Decide first which energy you want, because the three sets of points converge to three different ones. The model is one electron in a one-dimensional row of attractive wells, 4 bohr apart, with its lowest band computed at one wave number by diagonalizing in plane waves. The wells are either delta functions or Gaussians of the same area and standard deviation $\sigma$. Each error is measured from that potential's own converged energy.

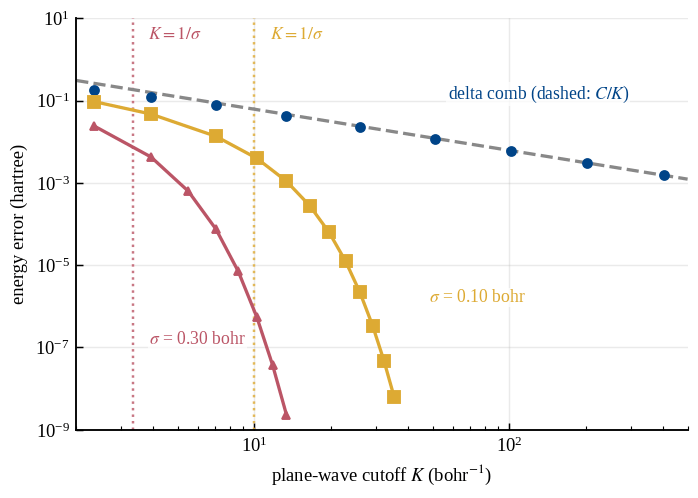

**If the Gaussian is your actual potential,** use the curves to choose $K$. Follow the $10^{-5}$ hartree gridline to the red and yellow curves, and multiply each crossing's $K$ by its $\sigma$. The products nearly agree, at roughly 2.3 to 2.5. The reason is that a Gaussian couples plane waves a distance $q$ apart with a strength proportional to $e^{-\sigma^2q^2/2}$, so $1/\sigma$ sets the scale of the cutoff.

For $\sigma = 0.05$ bohr and the same target, I'd therefore start at

$$K \approx 2.5/0.05 = 50\ \text{bohr}^{-1}$$

and check with a larger basis. With period $a = 4$ bohr, the number of plane waves is $Ka/\pi$, here about 64. Don't stop at $K=1/\sigma$: where each dotted line meets its own curve, the error is still several millihartree.

**If you want the delta comb,** smoothing is a poor bargain. Compare the yellow square and the blue circle at $K \approx 13$ bohr$^{-1}$, which is 17 plane waves in both cases. Yellow is far lower, but its converged energy is $-0.4326$ hartree, while the delta comb's is $-0.5183$. That adds an offset of 0.086 hartree, which no cutoff removes. Now read the height of the blue circle: it is about half that offset. With the same basis size, the unsmoothed calculation is twice as close to the energy you want.

Its difficulty is the slow tail. The delta function puts a cusp in the wavefunction, and the missing short waves cost an energy $C/K$. Read $C$ where the dashed line crosses $K=100$ bohr$^{-1}$: height times $K$ gives about 0.6 hartree/bohr. An error of $10^{-3}$ hartree then needs $K\approx600$ bohr$^{-1}$, beyond the right edge, or some 760 plane waves.

You can avoid most of that cost by using the known slope. Take two cutoffs where the blue circles have settled onto the dashed line, and eliminate $C$:

$$E \approx \frac{K_2E_2-K_1E_1}{K_2-K_1}.$$

With the last two circles, this leaves an error of about $7\times10^{-6}$ hartree, some two hundred times smaller than the last circle's own. Don't carry this formula over to the Gaussian curves: they keep bending downward, so there is no $1/K$ tail to eliminate.